# Adsorbate resistivity and electronic friction in a two-group film model

An atom that slides along a metal surface is slowed by the conduction electrons. The same atom, held at rest, slows electrons that drift past it. For free carriers with a common drift velocity, the two effects are linked by

$$\Delta\rho=\frac{N_a M\eta}{n^2e^2d}. \tag{1}$$

Here $\Delta\rho$ is the resistivity added by the adsorbates, $N_a$ their number per film area, $M$ the mass of one adsorbate, $n$ the carrier density and $d$ the film thickness. The rate $\eta$ describes friction parallel to the surface: an adsorbate with velocity $u$ among carriers at rest feels the force $-M\eta u$.

This tutorial derives (1) from a momentum balance, then solves a model with two groups of carriers. The model gives $\eta$ and $\Delta\rho$ by separate calculations, and it shows what the words "common drift velocity" contribute.

## Conventions

- SI units are used, with $e>0$. The carriers are electrons with charge $-e$ and mass $m$, taken as the free-electron mass.
- The field $E$ and all drift velocities lie along $x$, in the film plane. The normal direction is $z$.
- The force on one carrier is $F=-eE$, and the current density averaged over the thickness is $j=-ne\bar v$, where $\bar v$ is the mean drift velocity. Hence
$$\rho=\frac{E}{j}=\frac{F}{ne^2\bar v}. \tag{2}$$
- $\eta$ is the decay rate of a velocity. Among carriers kept at rest, a freely sliding adsorbate has $u(t)=u(0)e^{-\eta t}$, so its kinetic energy decays at the rate $2\eta$. A rate read from the kinetic-energy decay of a freely sliding adsorbate must be halved before it enters (1).
- Adsorption leaves $n$ and $d$ unchanged.

## The general balance

Let all carriers drift with the velocity $v$, and let the adsorbates be bound to the lattice. For free carriers, a rigidly displaced velocity distribution is a distribution at rest when viewed from a frame moving with $v$. In that frame each adsorbate moves with $-v$, so the carriers push it with the force $M\eta v$. By Newton's third law, the adsorbates take momentum from the carriers at the rate $N_aM\eta v$ per film area.

Let the bulk of the film remove carrier momentum at the rate $\gamma$. There are $nd$ carriers per area, so the steady balance reads

$$ndF=ndm\gamma v+N_aM\eta v. \tag{3}$$

Dividing by $n^2e^2d\,v$ and using (2) gives

$$\rho=\frac{m\gamma}{ne^2}+\frac{N_aM\eta}{n^2e^2d}. \tag{4}$$

The first term is the resistivity $\rho_0$ without adsorbates. The second is (1).

The power balance agrees. The extra Joule heat per area is $\Delta\rho\,j^2d$. With $j^2=n^2e^2v^2$ it equals $N_aM\eta v^2$, the friction force per area times the drift velocity.

Two premises carry the derivation: the bulk rate $\gamma$ is unchanged by the adsorbates, and the carriers that strike the adsorbates have the same drift velocity as the average carrier. The model below keeps the first premise and releases the second.

## The model: two groups of carriers

The film has one face with adsorbates and one bare face. Its carriers form two groups.

- **Group A**, a fraction $1-g$, has no normal velocity and does not reach the faces. Its drift velocity is $v_A$.
- **Group B**, a fraction $g$, has the normal velocity $+v_\perp$ or $-v_\perp$, with equal numbers of each. Its drift velocity is $v_B$.

Each drift velocity is taken as uniform over the thickness. The collisions are as follows.

1. Bulk collisions remove in-plane momentum from both groups at the rate $\gamma$.
2. Bare surface reflects specularly: $v_z$ changes sign and the in-plane velocity stays the same.
3. Each adsorbate covers an area $a$, and these areas do not overlap. A carrier that strikes one is reflected elastically in the adsorbate's rest frame. It keeps its in-plane speed there but leaves in a random in-plane direction. The adsorbate's velocity is held fixed during the hit.
4. Carriers of A and B can swap their normal velocities while keeping their in-plane velocities. A swap conserves momentum and energy. A carrier of A swaps at the rate $\kappa g$, and a carrier of B at the rate $\kappa(1-g)$.

The Pauli principle does not remove carriers from the adsorbate count. For an elastic transition between states 1 and 2 with occupations $f_1$ and $f_2$ and equal forward and backward rate constants, the net rate is proportional to

$$f_1(1-f_2)-f_2(1-f_1)=f_1-f_2.$$

The blocking factors cancel, so the momentum transfer can be summed over all occupied states.

## First calculation: friction on a moving atom

Let the carriers be at rest on average and let one adsorbate move with $u$. Half of group B travels toward its face, so the atom is struck $gnv_\perp a/2$ times per unit time. Motion along the surface does not change this number, because the flux through the area $a$ depends on the normal velocity.

In the atom's frame the incoming carriers have the mean in-plane velocity $-u$. After the hit their mean in-plane velocity is zero. Each hit therefore gives the atom the mean momentum $-mu$, and the force is $-M\eta u$ with

$$M\eta=\frac{g\,n\,a\,v_\perp m}{2}. \tag{5}$$

The right side does not contain $M$. In this model a heavier isotope has a lower $\eta$ but the same product $M\eta$.

## Second calculation: resistivity with fixed atoms

A carrier of group B returns to the covered face after the time $2d/v_\perp$. It then strikes an adsorbate with the probability $N_aa$. Its in-plane momentum is lost at the mean rate

$$\Gamma=\frac{N_a a v_\perp}{2d}. \tag{6}$$

In the steady state, the momentum balances per carrier of each group are

$$\frac Fm=\gamma v_A+\kappa g\,(v_A-v_B), \tag{7}$$

$$\frac Fm=(\gamma+\Gamma)v_B-\kappa(1-g)(v_A-v_B). \tag{8}$$

Subtracting (8) from (7) gives

$$v_A-v_B=\frac{\Gamma}{\gamma+\kappa}\,v_B. \tag{9}$$

The mean drift velocity is $\bar v=(1-g)v_A+gv_B=v_B+(1-g)(v_A-v_B)$. With (9), the drift of the striking group relative to the mean is

$$s\equiv\frac{v_B}{\bar v}=\frac{\gamma+\kappa}{\gamma+\kappa+(1-g)\Gamma}. \tag{10}$$

Next, multiply (7) by $1-g$, multiply (8) by $g$, and add. The swap terms cancel:

$$\frac Fm=\gamma\bar v+g\Gamma v_B. \tag{11}$$

Inserting this into (2) yields the closed solution

$$\rho=\frac{m}{ne^2}\left(\gamma+g\Gamma s\right),\qquad \Delta\rho=\frac{mg\Gamma}{ne^2}\,s. \tag{12}$$

## Comparison with the general statement

Equations (5) and (6) give $N_aM\eta=ndmg\Gamma$. This turns (12) into

$$\boxed{\Delta\rho=\frac{N_aM\eta}{n^2e^2d}\;\frac{\gamma+\kappa}{\gamma+\kappa+(1-g)\Gamma}} \tag{13}$$

The first factor is the general statement (1). The second is the ratio $s=v_B/\bar v$. Three cases follow.

- **One group, $g=1$.** Then $s=1$, and (1) holds exactly for every $\Gamma$ and $\gamma$ within the model. This is the smallest version: one drift velocity, one balance.
- **Two groups with fast swaps.** As $\kappa\to\infty$ at fixed $\gamma$ and $\Gamma$, $s\to1$. Swaps keep the two drift velocities equal.
- **Low coverage.** As $N_a\to0$ with $\gamma>0$, $\Gamma\to0$ and $s\to1$. The initial slope of $\Delta\rho$ against $N_a$ is the one given by (1), for any $g$ and $\kappa$.

For $0<g<1$, $\Gamma>0$ and finite $\gamma+\kappa$, the ratio $s$ is below 1. The adsorbates slow group B, group A carries a larger share of the current, and (1) overestimates $\Delta\rho$. This is how additivity fails here: $\Delta\rho$ in (13) depends on the bulk rate $\gamma$, while (1) does not.

## Numbers for O atoms on a model metal film

Take a film of thickness 60 nm with O atoms of mass 15.999 amu on one face. The film is a model metal with these assumed parameters:

- carrier density $n$ = 6 × 10²⁸ m⁻³
- coverage $N_a$ = 2 × 10¹⁴ cm⁻²
- covered area per atom $a$ = 0.05 nm²
- fraction of carriers in group B $g$ = 0.75

The normal speed is set to $v_\perp=v_F/2$, where $v_F=\hbar(3\pi^2n)^{1/3}/m$ is the Fermi velocity of a free-electron gas with density $n$. The reason for this choice appears in the next section. The results belong to the model.

**Step 1: speeds.** The Fermi velocity is 1.40 × 10⁶ m/s, so $v_\perp$ = 7.01 × 10⁵ m/s.

**Step 2: friction.** Equation (5) gives $M\eta$ = 7.18 × 10⁻¹⁶ kg/s. Dividing by the mass of the O atom gives $\eta$ = 2.70 × 10¹⁰ s⁻¹. The velocity of a sliding atom decays with the time constant $1/\eta$ = 37.0 ps.

**Step 3: general value.** Equation (1) gives $\Delta\rho$ = 0.259 nΩ m.

**Step 4: two-group solution.** Equation (6) gives $\Gamma$ = 5.84 × 10¹¹ s⁻¹. The table evaluates (13) for assumed values of the bulk rate $\gamma$ and the swap parameter $\kappa$.

| Case | $\gamma$ (s⁻¹) | $\kappa$ (s⁻¹) | $\rho_0$ (nΩ m) | $\Delta\rho$ from (13) (nΩ m) | Ratio $s$ |
|---|---|---|---|---|---|
| 1 | 3 × 10¹³ | 0 | 17.7 | 0.258 | 0.995 |
| 2 | 5 × 10¹¹ | 0 | 0.296 | 0.201 | 0.774 |
| 3 | 5 × 10¹¹ | 5 × 10¹² | 0.296 | 0.252 | 0.974 |

In case 1 the bulk rate is much larger than $\Gamma$, and the two-group result lies within one percent of (1). The adsorbates add 1.5 percent to $\rho_0$ according to (1).

In case 2 the bulk rate is lower than $\Gamma$. The two groups drift at different speeds, and the ratio falls to 0.774. Case 3 keeps this bulk rate but adds swaps, which bring the ratio back to 0.974.

## The full Fermi sphere

The two groups can be replaced by the full velocity distribution of a free-electron gas at zero temperature. The adsorbate collisions stay the same, and swaps are left out.

**Friction.** The velocities fill a sphere of radius $v_F$ evenly. The mean speed is $\tfrac34v_F$, the mean of $|\cos\theta|$ over all directions is $\tfrac12$, and half of the carriers move toward the face. The flux onto it is therefore $\tfrac{3}{16}nv_F$, and each hit again transfers $-mu$ on average:

$$M\eta=\frac{3}{16}\,n\,a\,v_Fm. \tag{14}$$

Equation (5) gives the same value when $gv_\perp=\tfrac38v_F$. The choice $g=\tfrac34$, $v_\perp=v_F/2$ meets this condition, so the two-group model has the friction of the full sphere.

**Resistivity.** Let $\mu=|v_z|/v_F$ for a carrier at the Fermi surface, and define

$$\Gamma_F=\frac{N_aav_F}{2d},\qquad x=\frac{\Gamma_F}{\gamma}.$$

A carrier with a given $\mu$ loses its in-plane momentum at the rate $\gamma+\Gamma_F\mu$. Random in-plane directions after a hit contribute no drift, so the linearized Boltzmann equation is solved by this rate directly. As before, the distribution is taken as uniform over the thickness. Averaging $v_x^2$ over the azimuth gives $v_F^2(1-\mu^2)/2$, and the density of states at the Fermi energy, for both spins, is $3n/(mv_F^2)$. The conductivity is then

$$\sigma=\frac{ne^2}{m\gamma}S(x),\qquad S(x)=\frac32\int_0^1\frac{1-\mu^2}{1+x\mu}\,d\mu. \tag{15}$$

Polynomial division under the integral gives

$$S(x)=\frac32\left[\frac1{x^2}-\frac1{2x}+\frac{x^2-1}{x^3}\ln(1+x)\right]. \tag{16}$$

For small $x$, (15) gives $S(x)=1-\tfrac38x+O(x^2)$, and to first order in $N_a$

$$\Delta\rho=\frac{m}{ne^2}\,\frac38\,\Gamma_F=\frac{m}{ne^2}\,\frac{3N_aav_F}{16d}.$$

Inserting (14) into (1) gives the same expression. The friction came from a sum over the whole sphere and the resistivity from an average over its surface, and they satisfy (1) at first order in coverage.

At finite coverage, the ratio of the full-sphere result to (1) is

$$s_F=\frac{1/S(x)-1}{3x/8}. \tag{17}$$

The weight $\tfrac32(1-\mu^2)$ is normalized on $0\le\mu\le1$. Thus $1/S$ is the weighted harmonic mean of $1+x\mu$, while $1+\tfrac38x$ is its weighted arithmetic mean. The harmonic mean is the smaller one for $x>0$, which gives $s_F<1$. With the parameters of case 2, $x$ = 2.34 and $s_F$ = 0.808, compared with 0.774 in the two-group model.

All four curves start with the same slope at low coverage, and the three model results then bend below the straight line of (1), least for the two groups with swaps. Plotted is $\Delta\rho$ against $N_a$ for the film above, with $d$ = 60 nm and the bulk rate fixed at $\gamma$ = 5 × 10¹¹ s⁻¹. The curve with swaps has $\kappa$ = 5 × 10¹² s⁻¹.

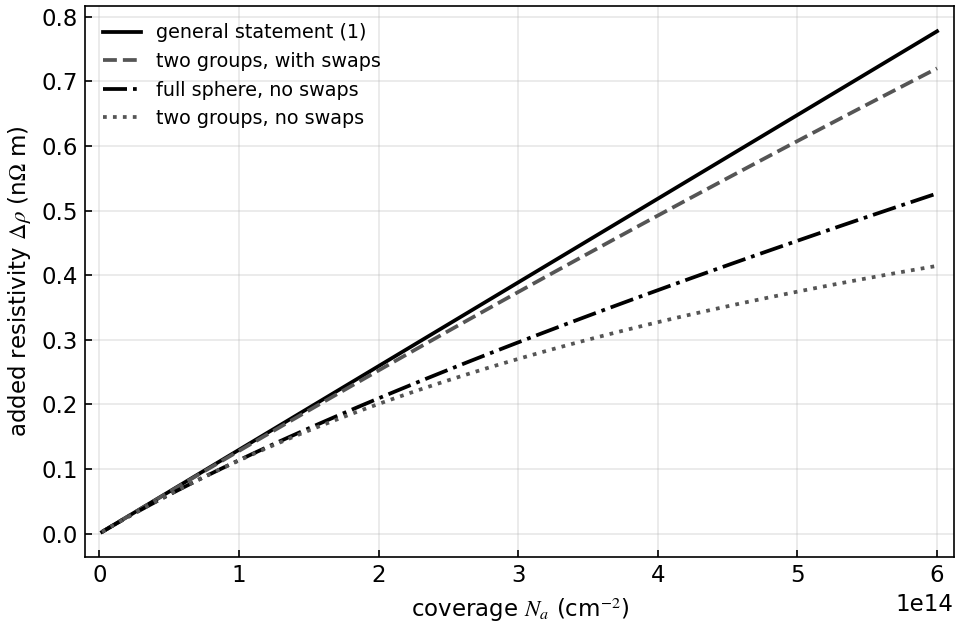

## How to use the relation

To obtain friction from a resistivity change, solve (1) for the rate:

$$\eta=\frac{n^2e^2d\,\Delta\rho}{N_aM}. \tag{18}$$

1. Use the slope of $\Delta\rho$ against $N_a$ at low coverage. In both models above, this slope satisfies (1) without a correction factor.
2. Keep the thickness in the formula. By (1), at fixed $n$, $N_a$ and $M\eta$, halving $d$ doubles $\Delta\rho$ and quadruples the change of sheet resistance $\Delta\rho/d$.
3. Check the ratio $(1-g)\Gamma/(\gamma+\kappa)$ when the two-group model is used at finite coverage. By (10), it equals $1/s-1$, the fractional excess of (1) over the two-group result.

## Problems with solutions

**Problem 1.** A made-up reading on the film above is $\Delta\rho$ = 0.4 nΩ m at the same coverage. Find $\eta$ under the premises of (1).

*Solution.* Equation (18) gives $\eta$ = 4.17 × 10¹⁰ s⁻¹.

**Problem 2.** Replace the O atoms of the model by an isotope of mass 17.999 amu, with $a$ and $N_a$ unchanged. What happens to $\eta$ and $\Delta\rho$?

*Solution.* By (5), $M\eta$ is unchanged, so $\eta$ becomes 2.40 × 10¹⁰ s⁻¹. By (13), $\Delta\rho$ is unchanged, because $\Gamma$ does not contain $M$.

**Problem 3.** For the bulk rate of case 2 and $\kappa=0$, at what coverage is the two-group $\Delta\rho$ equal to 9/10 of the value from (1)?

*Solution.* Setting $s=9/10$ in (10) gives $\Gamma=\gamma/[9(1-g)]$. With (6),

$$N_a=\frac{2d\gamma}{9(1-g)av_\perp},$$

which is 7.61 × 10¹³ cm⁻².